# Range of chlorine ordering along a dimer row

## Problem

A row of surface dimers on Si(100) is modelled as a line of units. Each unit is either **halogenated**, with one Cl atom on each of its two Si atoms, or **bare**. The model has these premises:

- Two halogenated units that are nearest neighbours in the row raise the energy by an assumed repulsion $w$ = 0.05 eV, counted once per neighbouring pair.
- More distant units in the row do not interact, and neither do different rows.
- The row is long, free of defects and in thermal equilibrium at $T$ = 600 K.

The occupation $n_i$ is 1 for a halogenated unit and 0 for a bare one. The coverage is $\theta=\langle n_i\rangle$, the fraction of halogenated units. The separation $r$ is a whole number of dimer spacings, and the occupation correlation is

$$C(r)=\langle n_i n_{i+r}\rangle-\theta^2 .$$

**Tasks**

1. Derive $C(r)$ for any coverage between 0 and 1.
2. At $\theta=\tfrac12$, find the correlations up to $r=4$ and the correlation length $\xi$ in dimer spacings.
3. Find $\xi$ at $\theta=\tfrac14$ and the same temperature.
4. Find the temperature at which $\xi$ equals one dimer spacing at $\theta=\tfrac12$.

The numerical answers belong to this model with its assumed $w$.

## Solution

### Step 1. Turn the row into a matrix product

Let $\mu$ be the chemical potential for halogenating one unit, measured from the free energy that an isolated halogenated unit has relative to a bare one. Close a row of $N$ units into a ring, so that every unit has two neighbours. A configuration then has the statistical weight

$$\exp\left[-\frac{1}{k_BT}\sum_{i=1}^{N}\left(w\,n_in_{i+1}-\mu n_i\right)\right].$$

> **Pause and predict.** The repulsion belongs to a pair, but $\mu$ belongs to a single unit. How can the weight be written as a product of factors, one per neighbouring pair?

Give half of each $\mu n_i$ to the pair on the left and half to the pair on the right. The factor for neighbours in states $a$ and $b$ is

$$M_{ab}=\exp\left[\frac{\mu(a+b)/2-w\,ab}{k_BT}\right],\qquad a,b\in\{0,1\}.$$

With the dimensionless quantities $z=e^{\mu/k_BT}$ and $q=e^{-w/k_BT}$, this is the matrix

$$M=\begin{pmatrix}1&\sqrt z\\ \sqrt z& zq\end{pmatrix}.$$

Summing over all configurations multiplies these matrices around the ring, so the partition function is $\operatorname{Tr}M^N$.

### Step 2. Read the sign of the order from the eigenvalues

Call the eigenvalues $\Lambda_1$ and $\Lambda_2$, with $\Lambda_1$ the larger in magnitude, and define

$$\lambda=\frac{\Lambda_2}{\Lambda_1}.$$

> **Pause and predict.** Without solving for the eigenvalues, what sign does $\lambda$ have when $w>0$?

The determinant is $\Lambda_1\Lambda_2=z(q-1)$. For $w>0$ we have $q<1$, so the determinant is negative and the eigenvalues have opposite signs. Their sum is the trace, $1+zq>0$, so the positive eigenvalue has the larger magnitude. Therefore

$$-1<\lambda<0 .$$

### Step 3. Derive the correlation at separation $r$

Since $M$ is real and symmetric, it has orthonormal eigenvectors. Write them as

$$\mathbf u=\begin{pmatrix}u_0\\u_1\end{pmatrix},\qquad \mathbf v=\begin{pmatrix}-u_1\\u_0\end{pmatrix},\qquad u_0^2+u_1^2=1,$$

where $\mathbf u$ belongs to $\Lambda_1$ and $\mathbf v$ to $\Lambda_2$. The matrix $D=\operatorname{diag}(0,1)$ picks out a halogenated unit. As $N\to\infty$, the largest eigenvalue dominates the trace, and the coverage becomes

$$\theta=\lim_{N\to\infty}\frac{\operatorname{Tr}(DM^N)}{\operatorname{Tr}M^N}=\mathbf u^{\mathsf T}D\mathbf u=u_1^2 .$$

It follows that $u_0^2=1-\theta$.

For two units at a fixed separation $r$, insert $D$ twice:

$$\langle n_in_{i+r}\rangle=\lim_{N\to\infty}\frac{\operatorname{Tr}(DM^rDM^{N-r})}{\operatorname{Tr}M^N}=\frac{\mathbf u^{\mathsf T}DM^rD\mathbf u}{\Lambda_1^r}.$$

> **Pause and predict.** The vector $D\mathbf u$ has components $(0,u_1)$. Expand it in $\mathbf u$ and $\mathbf v$. Which part will carry the dependence on $r$?

The expansion is

$$D\mathbf u=u_1\left(u_1\mathbf u+u_0\mathbf v\right).$$

Each application of $M/\Lambda_1$ leaves the $\mathbf u$ part unchanged and multiplies the $\mathbf v$ part by $\lambda$. Hence

$$\langle n_in_{i+r}\rangle=u_1^2\left(u_1^2+u_0^2\lambda^r\right)=\theta^2+\theta(1-\theta)\lambda^r,$$

and subtracting $\theta^2$ gives

$$\boxed{C(r)=\theta(1-\theta)\lambda^r}$$

Because $\lambda$ is negative, $C(r)$ is negative at odd $r$ and positive at even $r$. The magnitude can be written as

$$|C(r)|=\theta(1-\theta)e^{-r/\xi},\qquad \xi=-\frac{1}{\ln|\lambda|}.$$

Here $\xi$ is in dimer spacings, since $r$ counts spacings.

### Step 4. Replace the chemical potential by the coverage

The problem specifies $\theta$, whereas $M$ contains $\mu$. Pair probabilities remove $\mu$. Let $P_{ab}$ be the probability that a unit is in state $a$ and its right neighbour in state $b$. For the long ring,

$$P_{ab}=\frac{u_aM_{ab}u_b}{\Lambda_1}.$$

> **Pause and predict.** Which ratio of pair probabilities cancels $u_0$, $u_1$, $\Lambda_1$ and $z$ together?

Take one like pair of each kind and divide by the square of the unlike pair:

$$\frac{P_{11}P_{00}}{P_{10}^2}=\frac{M_{11}M_{00}}{M_{10}^2}=\frac{zq}{z}=q.$$

The result of Step 3 at $r=1$ gives the same probabilities in terms of $\theta$ and $\lambda$:

$$\begin{aligned}
P_{11}&=\theta\left[\theta+(1-\theta)\lambda\right],\\
P_{10}&=\theta-P_{11}=\theta(1-\theta)(1-\lambda),\\
P_{00}&=1-\theta-P_{10}=(1-\theta)\left[(1-\theta)+\theta\lambda\right].
\end{aligned}$$

The product of the two square brackets is

$$\left[\theta+(1-\theta)\lambda\right]\left[(1-\theta)+\theta\lambda\right]=\theta(1-\theta)(1-\lambda)^2+\lambda .$$

Insert this into the ratio:

$$1+\frac{\lambda}{\theta(1-\theta)(1-\lambda)^2}=q
\quad\Longrightarrow\quad
\frac{\lambda}{(1-\lambda)^2}=-\theta(1-\theta)(1-q).$$

To solve for $\lambda$, define

$$s=\frac{1+\lambda}{1-\lambda}.$$

This quantity is positive because $|\lambda|<1$. Its square is

$$s^2=1+\frac{4\lambda}{(1-\lambda)^2}=1-4\theta(1-\theta)(1-q).$$

Taking the positive root and inverting the definition of $s$ gives the result for any coverage:

$$\boxed{\lambda=-\frac{1-s}{1+s},\qquad s=\sqrt{1-4\theta(1-\theta)\left(1-e^{-w/k_BT}\right)}}$$

This completes task 1.

### Step 5. Specialise to half coverage

> **Pause and predict.** Put $\theta=\tfrac12$ into $s$. What remains under the square root?

At half coverage $4\theta(1-\theta)=1$, so $s^2=e^{-w/k_BT}$ and $s=e^{-w/(2k_BT)}$. Then

$$\lambda=-\frac{1-e^{-w/(2k_BT)}}{1+e^{-w/(2k_BT)}}=-\tanh\left(\frac{w}{4k_BT}\right).$$

Now insert the data. The thermal energy is

$k_BT$ = 0.0517 eV,

and the argument of the hyperbolic tangent is

$w/(4k_BT)$ = (0.05 eV) / (4 × 0.0517 eV) = 0.242.

The electronvolts cancel. The eigenvalue ratio and the correlation length are

$\lambda$ = −0.237,

$\xi=-1/\ln|\lambda|$ = **0.695 dimer spacings**.

The correlation length is shorter than one dimer spacing, so the magnitude of the correlation falls by more than a factor $e$ from each dimer to the next.

> **Pause and predict.** Start on a halogenated dimer. Is the second dimer along the row more or less likely than one half to be halogenated?

The conditional probability follows by dividing $\langle n_in_{i+r}\rangle$ by $\theta=\tfrac12$:

$$P(n_{i+r}=1\mid n_i=1)=\frac{1+\lambda^r}{2}.$$

| $r$ (dimer spacings) | $C(r)=\lambda^r/4$ | Probability that the dimer at $r$ is halogenated, given a halogenated dimer at 0 |
|---:|---:|---:|
| 1 | -0.0593 | 0.3814 |
| 2 | 0.0141 | 0.5281 |
| 3 | -0.0033 | 0.4933 |
| 4 | 0.0008 | 0.5016 |

The second dimer is more likely than one half to be halogenated, since $\lambda^2>0$. The order alternates, but it has a finite range: $|\lambda|<1$ makes $C(r)$ vanish as $r\to\infty$. This completes task 2.

### Step 6. Check half coverage by counting bonds

The factor 4 in $w/(4k_BT)$ can be checked by a second route. Choose $\mu=w$. Then $zq=1$, both diagonal entries of $M$ are 1, and the two components of $\mathbf u$ are equal. Thus $\theta=\tfrac12$.

Share the term $-\mu n_i$ equally between the two bonds of a unit, as in Step 1. Each bond then has the energy

$$w\left[n_in_{i+1}-\frac{n_i+n_{i+1}}{2}\right].$$

> **Pause and predict.** Evaluate this energy for two bare units, two halogenated units and one of each. How many different values occur?

There are two values. Both kinds of like pair have energy 0, and an unlike pair has energy $-w/2$. Consider an open row whose energy is the sum of these bond energies. Once the first unit is chosen, each bond can be made like or unlike independently of the others. The probability of an unlike bond is therefore

$$p=\frac{e^{w/(2k_BT)}}{1+e^{w/(2k_BT)}}.$$

Assign $\sigma_i=2n_i-1$, which is $+1$ for a halogenated unit and $-1$ for a bare one. The product $\sigma_i\sigma_{i+1}$ is $+1$ for a like bond and $-1$ for an unlike bond, so its mean is

$$(1-p)-p=1-2p=-\tanh\left(\frac{w}{4k_BT}\right)=\lambda .$$

Across $r$ independent bonds the means multiply. With $\langle\sigma_i\rangle=0$, this gives $C(r)=\langle\sigma_i\sigma_{i+r}\rangle/4=\lambda^r/4$, in agreement with Step 5.

The same picture gives the length of an alternating run. Starting from any dimer and moving in one direction along an unending row, the probability of meeting exactly $m$ unlike bonds before the first like bond is $p^m(1-p)$. The mean number is

$$\langle m\rangle=\sum_{m=0}^{\infty}m\,p^m(1-p)=\frac{p}{1-p}=e^{w/(2k_BT)}.$$

For the given data, $p$ = 0.619 and $\langle m\rangle$ = 1.62 bonds. This mean run and $\xi$ are different measures of the same order: the first counts bonds up to the first fault, and the second gives the decay rate of $|C(r)|$.

### Step 7. Change the coverage to one quarter

> **Pause and predict.** At fixed $w$ and $T$, does moving away from half coverage lengthen or shorten the range of the order?

The product $\theta(1-\theta)$ is largest at $\theta=\tfrac12$. Moving away from that coverage increases $s$, which lowers $|\lambda|=(1-s)/(1+s)$ and shortens $\xi$.

For $\theta=\tfrac14$, $4\theta(1-\theta)=\tfrac34$. The Boltzmann factor is

$e^{-w/k_BT}$ = 0.380,

which gives

$s=\sqrt{1-\tfrac34(1-e^{-w/k_BT})}$ = 0.732,

$\lambda$ = −0.155,

$\xi$ = **0.536 dimer spacings**.

The formula is unchanged when $\theta$ is replaced by $1-\theta$, so a row at three-quarter coverage has the same correlation length. This completes task 3.

### Step 8. Find the temperature for a range of one spacing

> **Pause and predict.** Must the half-covered row be heated or cooled to bring $\xi$ up to one dimer spacing?

At half coverage, lowering $T$ increases $w/(4k_BT)$ and hence $|\lambda|$, so $\xi$ grows on cooling. The condition $\xi=1$ means $\ln|\lambda|=-1$, or

$$\tanh\left(\frac{w}{4k_BT_1}\right)=e^{-1}.$$

Solving for the temperature gives

$$T_1=\frac{w}{4k_B\,\operatorname{artanh}(e^{-1})}.$$

With $w$ = 0.05 eV and $k_B$ = 8.62 × 10⁻⁵ eV per kelvin,

$T_1$ = **376 K**.

This lies below 600 K, as the prediction requires, and completes task 4.

The plot below shows $\xi$ against temperature at $\theta=\tfrac12$ and $\theta=\tfrac14$, with $w$ held at 0.05 eV. Both curves rise on cooling, but over the range shown only the half-covered row reaches one dimer spacing, at $T_1$ = 376 K.

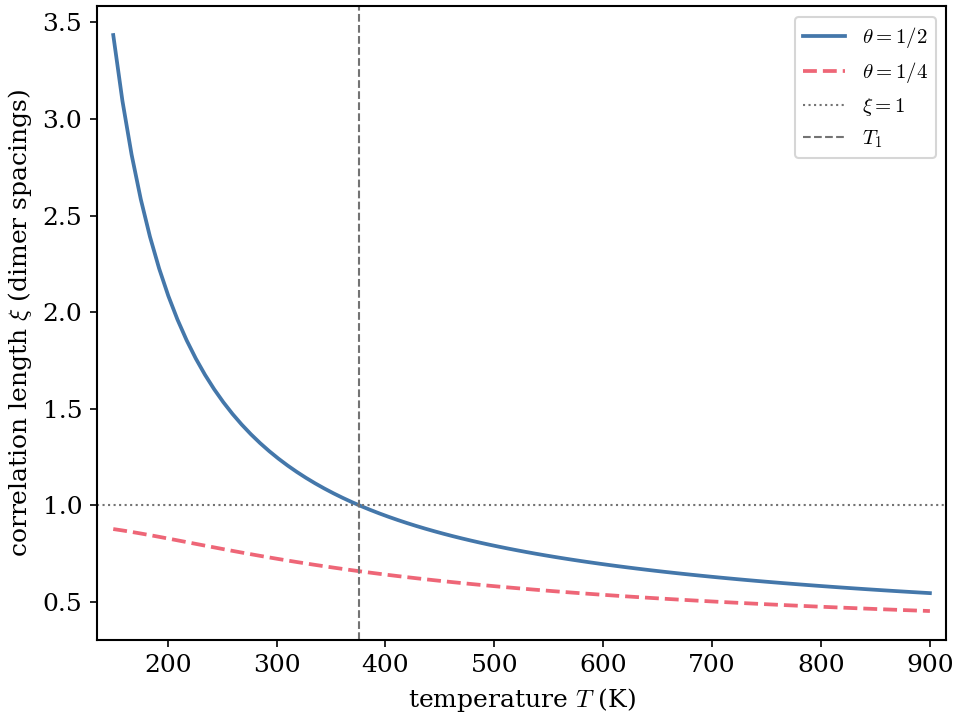

## Answers

| Quantity | Value in the model |
|---|---:|
| $\lambda$ at $\theta=\tfrac12$ and 600 K | −0.237 |
| $\xi$ at $\theta=\tfrac12$ and 600 K | 0.695 dimer spacings |
| $\xi$ at $\theta=\tfrac14$ and 600 K | 0.536 dimer spacings |
| Temperature for $\xi=1$ at $\theta=\tfrac12$ | 376 K |